Harmonics of a vibrating Kelvin probe: one mode, two plates

A flat tungsten probe vibrates above a copper seed layer. The smallest model of this setup has two parallel plates and one mechanical mode. Its current spectrum follows from a geometric series.

**Premises and conventions**

The plates have area A and a vacuum gap d(t) = d₀(1 + m cos ωt), with 0 < m < 1. Fringe fields are left out and each surface has a uniform work function Φ. With C₀ = ε₀A/d₀, the capacitance is

C(t) = C₀/(1 + m cos ωt).

The bias V_b is applied to the seed layer relative to the probe. The amplifier has zero input impedance, so V_b stays constant while current flows. The electrostatic potential just outside a metal lies below its applied potential by Φ/e. The potential difference across the gap, seed layer minus probe, is therefore

ΔV = V_b − (Φ_Cu − Φ_W)/e.

The seed layer carries the charge C ΔV. Counting current into the seed layer as positive gives

i(t) = ΔV dC/dt.

**The smallest case: m = 4/5**

Write θ = ωt and z = exp(iθ), where the i in the exponent is the imaginary unit. Since |z/2| < 1, the geometric series gives

1 + 2 Σ (−z/2)ⁿ = (1 − z/2)/(1 + z/2), with n = 1, 2, 3, …

The real part of the right side is (3/4)/(5/4 + cos θ) = 3/(5 + 4 cos θ). The capacitance is C = 5C₀/(5 + 4 cos θ), so

C = (5/3) C₀ [1 + 2 Σ (−1/2)ⁿ cos nθ].

The series of derivatives converges uniformly, because Σ n/2ⁿ converges. Differentiating term by term gives

i = (10/3) ω C₀ ΔV Σ (−1)ⁿ⁺¹ (n/2ⁿ) sin nθ.

The nth harmonic has the amplitude Iₙ = (10/3)(n/2ⁿ) ω C₀ |ΔV|. The first two harmonics are equal, since 1/2 = 2/4. From n = 3 on, each harmonic is smaller than the one before, since Iₙ₊₁/Iₙ = (n + 1)/(2n) < 1 for n ≥ 2.

**The general statement**

For any m between 0 and 1, define

s = √(1 − m²) and b = (1 − s)/m.

Then 0 < b < 1, m = 2b/(1 + b²) and s = (1 − b²)/(1 + b²). Replacing 1/2 by b in the geometric series gives

1 + 2 Σ (−b)ⁿ cos nθ = (1 − b²)/(1 + 2b cos θ + b²) = s/(1 + m cos θ).

Multiplying by C₀/s gives C(t), and differentiating as before gives

Iₙ = 2nω C₀ |ΔV| bⁿ/√(1 − m²).

For m = 4/5, s = 3/5 and b = 1/2, which returns the smallest case. For m = 3/5, s = 4/5 and b = 1/3, so Iₙ = (5/2)(n/3ⁿ) ω C₀ |ΔV|.

**Comparison with direct integration**

The current can also be projected on sin nθ without any series. The scaled signed amplitude is

Jₙ = (1/π) ∫ m sin θ sin nθ/(1 + m cos θ)² dθ, taken from −π to π.

The general statement requires |Jₙ| = Iₙ/(ω C₀ |ΔV|).

| n | Formula, m = 4/5 | Integral Jₙ, m = 4/5 | Formula, m = 3/5 | Integral Jₙ, m = 3/5 |
|---|---|---|---|---|
| 1 | 5/3 | 1.667 | 5/6 | 0.8333 |
| 2 | 5/3 | −1.667 | 5/9 | −0.5556 |
| 3 | 5/4 | 1.250 | 5/18 | 0.2778 |
| 4 | 5/6 | −0.8333 | 10/81 | −0.1235 |

The magnitudes agree, and the alternating signs are those of (−1)ⁿ⁺¹.

**Numbers for tungsten over copper**

Take a polycrystalline tungsten probe with Φ_W = 4.55 eV (compiled value, Tran 2019) and a model seed layer with a (100) surface and Φ_Cu = 4.73 eV (compiled value, Patra 2017). Balance, ΔV = 0, then requires V_b = +0.180 V.

Let A = 3 mm², d₀ = 0.1 mm, ω/2π = 200 Hz and m = 4/5. Then C₀ = 0.266 pF. At V_b = 0.5 V, ΔV = 0.320 V and the amplitudes are:

- I₁ = 178 pA
- I₂ = 178 pA
- I₃ = 134 pA
- I₄ = 89.0 pA

**What the formula gives the engineer**

1. Balance. Every harmonic carries the same factor ΔV, so all vanish together at balance. Conversely, since ω, C₀ and b are positive, a zero in any one harmonic implies ΔV = 0. Each signed amplitude is linear in V_b and changes sign there.

2. Modulation depth. The ratio r = I₂/I₁ = 2b contains neither bias nor area. It gives m = 4r/(4 + r²). Equal first and second harmonics, r = 1, therefore mean m = 4/5.

3. Small vibration. As m → 0, b/m → 1/2 and I₁/(m ω C₀ |ΔV|) → 1. At m = 4/5, the full I₁ is 2.08 times this linear estimate, m ω C₀ |ΔV|.

The plot below shows the scaled amplitudes Iₙ/(ω C₀ |ΔV|) of the first three harmonics against the modulation depth m, together with the linear estimate of I₁. For small m the first harmonic follows the estimate and dominates the other two. As m grows it rises above the estimate, and at m = 4/5 the second harmonic overtakes it.

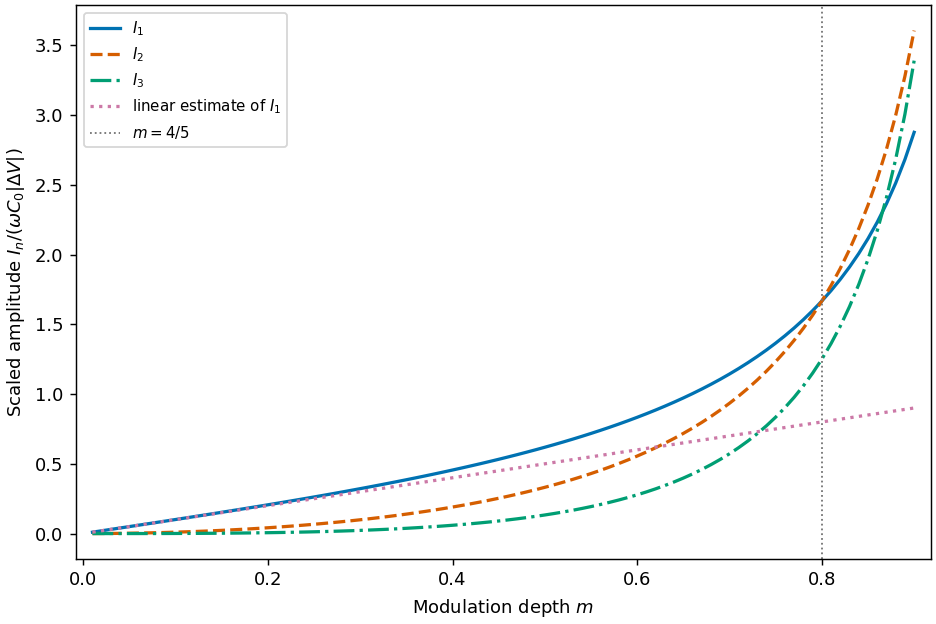

